Appendix. Externally corrected CCSD returns the energy of its CI source

Externally corrected coupled cluster theory with singles and doubles (ec-CCSD) solves the singles and doubles projections of the coupled cluster equations for T₁ and T₂, while T₃ and T₄ are held at values taken from a configuration interaction (CI) wavefunction, the source. We prove that, if the source contains all singles and doubles and its T₃ and T₄ are kept in full, these equations have a solution whose energy is the CI energy. We then find what changes when the purely disconnected parts of T₃ and T₄ are discarded.

1. Conventions and premises

Take N electrons in a finite orthonormal set of spin orbitals, and a reference determinant Φ. Every other determinant is written |μ⟩ = X_μ|Φ⟩, where X_μ moves n electrons from spin orbitals occupied in Φ to spin orbitals empty in Φ. The number n is the rank, and Φ has rank 0. The labels s and d denote singles (rank 1) and doubles (rank 2).

The annihilators in the X_μ refer to occupied spin orbitals and the creators to empty ones, so all these fermion operators anticommute. Each X_μ contains an even number of them, and hence the X_μ commute. A product of two X_μ is either zero or, up to sign, an excitation operator whose rank is the sum of the two ranks. Products of total rank above N vanish. Power series in these operators therefore terminate and can be handled like series in commuting variables.

The premises are the following.

(P1) The Hamiltonian H is Hermitian and contains at most two-body terms. By the Slater–Condon rules it does not couple determinants whose ranks differ by more than 2.

(P2) The source Ψ is an eigenvector, with eigenvalue E_CI, of H projected on a set S of determinants that includes Φ. Its overlap with Φ is not zero, and it is normalised so that ⟨Φ|Ψ⟩ = 1.

(P3) S contains all singles and all doubles. Its determinants of higher rank are arbitrary.

(P4) T₃ and T₄ are the complete rank-3 and rank-4 parts of the cluster operator of Ψ, including their components on determinants outside S.

By (P2),

Ψ = (1 + C)Φ,  C = C₁ + C₂ + C₃ + …,  (1)

where Cₙ is the sum of c_μX_μ over rank n, and c_μ = 0 outside S. The eigenvalue condition is

⟨μ|(H − E_CI)|Ψ⟩ = 0 for every μ in S.  (2)

2. Cluster analysis of the source

The cluster operator τ of the source is defined by exp(τ) = 1 + C, so that

τ = ln(1 + C) = C − C²/2 + C³/3 − C⁴/4 + …

We sort the powers by rank. The square C² has the part C₁² of rank 2, the part 2C₁C₂ of rank 3 and the part 2C₁C₃ + C₂² of rank 4. The cube C³ has C₁³ of rank 3 and 3C₁²C₂ of rank 4. The fourth power begins with C₁⁴, and higher powers begin above rank 4. Collecting terms gives

τ₁ = C₁,
τ₂ = C₂ − C₁²/2,
τ₃ = C₃ − C₁C₂ + C₁³/3,
τ₄ = C₄ − C₁C₃ − C₂²/2 + C₁²C₂ − C₁⁴/4.  (3)

Premise (P4) means T₃ = τ₃ and T₄ = τ₄. A triple or quadruple outside S has c_μ = 0, but the products in (3) can still give it a cluster amplitude. We call such an amplitude purely disconnected, since it consists of products of lower CI coefficients and nothing else.

3. The projected coupled cluster equations

For a cluster operator T = T₁ + T₂ + …, with Tₙ of rank n, the energy and the singles and doubles equations are

E = ⟨Φ|exp(−T) H exp(T)|Φ⟩,
ρ_μ ≡ ⟨μ|exp(−T) H exp(T)|Φ⟩ = 0 for μ = s, d.  (4)

We first remove the factor exp(−T). Since T raises the rank, ⟨Φ|exp(−T) = ⟨Φ|, and so E = ⟨Φ|H exp(T)|Φ⟩. Define the residuals

r_μ = ⟨μ|(H − E) exp(T)|Φ⟩.  (5)

The residual on Φ vanishes by the expression just found for E. For μ ≠ Φ we may replace H by H − E in ρ_μ, because ⟨μ|Φ⟩ = 0. Inserting the complete set of determinants ν after exp(−T) then gives ρ_μ = Σ_ν ⟨μ|exp(−T)|ν⟩ r_ν. The matrix element is 1 for ν = μ, and otherwise vanishes unless ν has lower rank than μ. Hence

ρ_s = r_s,
ρ_d = r_d − Σ_s ⟨d|T₁|s⟩ r_s.  (6)

This system is triangular with unit diagonal. All ρ_s and ρ_d therefore vanish if and only if all r_s and r_d vanish.

Next write exp(T) = 1 + B₁ + B₂ + …, with Bₙ of rank n. Sorting the exponential series by rank gives

B₁ = T₁,
B₂ = T₂ + T₁²/2,
B₃ = T₃ + T₁T₂ + T₁³/6,
B₄ = T₄ + T₁T₃ + T₂²/2 + T₁²T₂/2 + T₁⁴/24.  (7)

By (P1), H connects Φ with ranks up to 2, a single with ranks up to 3, and a double with ranks up to 4. Equations (4) are thus equivalent to

E = ⟨Φ|H(1 + B₁ + B₂)|Φ⟩,
r_s = ⟨s|(H − E)(1 + B₁ + B₂ + B₃)|Φ⟩ = 0,
r_d = ⟨d|(H − E)(1 + B₁ + B₂ + B₃ + B₄)|Φ⟩ = 0.  (8)

They contain T₁ to T₄ and no cluster operator of higher rank. With T₃ and T₄ fixed, they are the ec-CCSD equations, one for each unknown amplitude in T₁ and T₂. With T₃ = T₄ = 0 they are the equations of ordinary CCSD.

4. The CI equations in the same form

By (P2) and (P3), equation (2) holds for Φ, for every single and for every double. Insert (1) and use (P1) to drop the ranks that H does not reach. The result is

E_CI = ⟨Φ|H(1 + C₁ + C₂)|Φ⟩,
⟨s|(H − E_CI)(1 + C₁ + C₂ + C₃)|Φ⟩ = 0,
⟨d|(H − E_CI)(1 + C₁ + C₂ + C₃ + C₄)|Φ⟩ = 0.  (9)

These are equations (8) with Cₙ in place of Bₙ and E_CI in place of E.

5. The CI amplitudes solve the ec-CCSD equations

Take T₃ = τ₃ and T₄ = τ₄, as (P4) requires, and try T₁ = τ₁ and T₂ = τ₂. Substitution of (3) into (7) gives, for the first three ranks,

B₁ = C₁,
B₂ = (C₂ − C₁²/2) + C₁²/2 = C₂,
B₃ = (C₃ − C₁C₂ + C₁³/3) + (C₁C₂ − C₁³/2) + C₁³/6 = C₃.

The five terms of B₄ are

τ₄ = C₄ − C₁C₃ − C₂²/2 + C₁²C₂ − C₁⁴/4,
τ₁τ₃ = C₁C₃ − C₁²C₂ + C₁⁴/3,
τ₂²/2 = C₂²/2 − C₁²C₂/2 + C₁⁴/8,
τ₁²τ₂/2 = C₁²C₂/2 − C₁⁴/4,
τ₁⁴/24 = C₁⁴/24.

In their sum the terms in C₁C₃ and in C₂² cancel in pairs. The coefficient of C₁²C₂ is 1 − 1 − 1/2 + 1/2 = 0, and that of C₁⁴ is −1/4 + 1/3 + 1/8 − 1/4 + 1/24 = 0. Therefore

Bₙ = Cₙ for n = 1, 2, 3, 4.  (10)

The first line of (8) now coincides with the first line of (9), so E = E_CI. With this energy the other two lines coincide as well, and all r_s and r_d vanish. By (6), equations (4) are satisfied. We have proved that, under (P1) to (P4), the ec-CCSD equations have the solution

T₁ = C₁,  T₂ = C₂ − C₁²/2,  with E = E_CI.  (11)

The proof makes no assumption about the size of the coefficients, the spin of Φ, the CI root chosen or the determinants selected beyond the doubles. It therefore covers open-shell references and stretched bonds, as long as ⟨Φ|Ψ⟩ is not zero. Equations (8) are nonlinear, and (11) asserts that this solution exists, not that it is unique. On this solution ec-CCSD retains the whole error of the source energy.

6. Leaving the premises

For a Hamiltonian and a source that obey (P1) and (P2), solution (11) can be removed only by giving up (P3) or (P4).

Suppose first that a single or double μ is missing from S, while (P4) holds. Identity (10) is algebraic and remains true, so the CI amplitudes still give E = E_CI. But (2) no longer applies to μ. Since c_μ = 0, its residual is r_μ = ⟨μ|H|Ψ⟩, and the CI amplitudes fail to solve (8) if this element is not zero.

Now keep (P3) and discard the purely disconnected amplitudes. Let D₃ and D₄ be the parts of τ₃ and τ₄ on determinants outside S, and set T₃ = τ₃ − D₃ and T₄ = τ₄ − D₄. Amplitudes on determinants inside S keep their full values (3). At T₁ = τ₁ and T₂ = τ₂, equations (7) and (10) give

B₁ = C₁,  B₂ = C₂,  B₃ = C₃ − D₃,  B₄ = C₄ − D₄ − C₁D₃.  (12)

The energy expression still has the value E_CI. Subtract (9) from (8). The extra terms proportional to E_CI vanish, because triples and quadruples are orthogonal to singles and doubles. There remain

r_s = −⟨s|H D₃|Φ⟩,
r_d = −⟨d|H(D₃ + D₄ + C₁D₃)|Φ⟩.  (13)

If any of these residuals is not zero, T₁ and T₂ must move away from their CI values, and the energy is no longer tied to E_CI.

Two limits follow. If S contains all triples and quadruples, then D₃ = D₄ = 0 and (11) survives. If S ends at the doubles (CISD), then D₃ = τ₃ and D₄ = τ₄. Keeping them returns the CISD energy, and discarding them gives ordinary CCSD.

7. Illustration: a selected CI source for a model carbon dimer

We model six electrons of the carbon dimer. In Φ they fill one σg orbital and two πu orbitals, while a second σg orbital and two πg orbitals are empty. The operators a and b move the spin-up and the spin-down σ electron, respectively, to the empty σg orbital. The operators x and y move the electron pair of one πu orbital to the corresponding πg orbital. The four operators commute, and each has zero square. Their products generate 16 determinants: Φ, the singles a and b, the doubles ab, x and y, four triples such as ax, the quadruples xy, abx and aby, two determinants of rank 5 and one of rank 6.

Let n_a and n_b be the occupations of the two upper σ spin orbitals, and let n_x and n_y be half the electron numbers of the two πg orbitals. With the energy of Φ as zero, the model Hamiltonian is

H = Δσ(n_a + n_b) + Δπ(n_x + n_y) + f(a + a† + b + b†)
  + K[(a + a†)(b + b†) + x + x† + y + y†]
  + U[(n_a + n_b)(n_x + n_y) + n_x n_y].  (14)

It obeys (P1) and maps the span of these determinants into itself, so all other determinants can be left out. The assumed parameters are Δσ = 10 eV, Δπ = 12 eV, f = 2 eV, K = 3 eV and U = 2 eV. All results below belong to this model. Its full CI ground-state energy is -2.2665 eV.

The selection starts from the lowest CISD root and orders the remaining determinants by their first-order coefficients ⟨μ|H|Ψ⟩/(E_CI − ⟨μ|H|μ⟩). These are 0.0455 for xy, 0.0298 for each triple, and 0.0258 for abx and aby. Adding the three groups in this order gives four nested sources, each of which obeys (P3). We use the lowest root of each.

These roots are symmetric under the exchanges a ↔ b and x ↔ y, so we write

T₁ = t(a + b),  T₂ = (q − t²)ab + p(x + y),
T₃ = u(a + b)(x + y),  T₄ = v ab(x + y) + w xy.

By (7), the coefficients of a, ab and x in exp(T)Φ are t, q and p. Those of ax, abx and xy are u + tp, v + 2tu + qp and w + p². Equating these six coefficients to those of the source gives u, v and w. With the abbreviation ε = 2ft + Kq, equations (8) become

E = ε + 2pK,
f + (Δσ + K − ε)t + fq + 2uK = 0,
K + 2ft + (2Δσ − ε)q + 2(v + 2tu)K = 0,
K + Δπ p − Kp² + 2fu + K(v + 2tu + w) = 0.  (15)

The last three lines are the projections on a, ab and x. At fixed u, v and w, the first two of them are linear in t and q for given ε, and inserting their solution in ε = 2ft + Kq leaves one equation for ε. We take its negative root, and then the smaller root of the quadratic for p. To discard the purely disconnected amplitudes, we set u, v or w to zero whenever the corresponding determinants are outside S. The energies, in eV, are:

Source | Determinants | E_CI | E, full T₃ and T₄ | E, D₃ and D₄ discarded
CISD | 6 | -2.0905 | -2.0905 | -2.2827
xy added | 7 | -2.1438 | -2.1438 | -2.2800
triples added | 11 | -2.2238 | -2.2238 | -2.2761
abx, aby added | 13 | -2.2627 | -2.2627 | -2.2627

With T₃ and T₄ kept in full, the solution of (15) reproduces E_CI in every row, as (11) states. In the last row there is nothing to discard. In the other rows discarding moves the solution. For the source with 7 determinants, for example, the residuals (13) on a, ab and x are 0.156 eV, 0.152 eV and 0.180 eV.

The first three sources lie 0.176, 0.123 and 0.043 eV above the full CI energy. After discarding, the ec-CCSD energies lie 0.016, 0.014 and 0.010 eV below it. The error is smaller in each case, and the energy is not an upper bound.

This gain depends on the parameters. In the first row neither E_CI nor the energy after discarding depends on U, because the U term vanishes on all determinants up to rank 2 and is absent from (15). As U → ∞, every determinant of higher rank is pushed to infinite energy, and the full CI energy tends to the CISD energy. For sufficiently large U, discarding therefore increases the error. Removing the purely disconnected amplitudes frees the energy from that of the source, but does not by itself guarantee a better one.

The absolute error |E − E_FCI| of ec-CCSD with the CISD source, where E_FCI is the full CI energy, is plotted against U for Δσ = 10 eV, Δπ = 12 eV, f = 2 eV and K = 3 eV. With T₃ and T₄ kept in full, it is the error of the source and falls as U grows, whereas after discarding it starts from zero at U = 0 and rises. The table, at U = 2 eV, lies well to the left of the crossing of the two curves, beyond which discarding gives the worse energy.

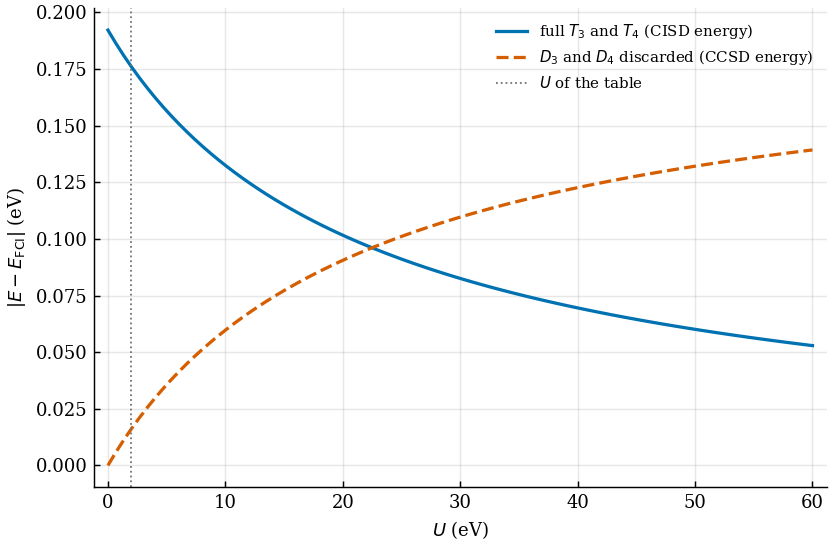

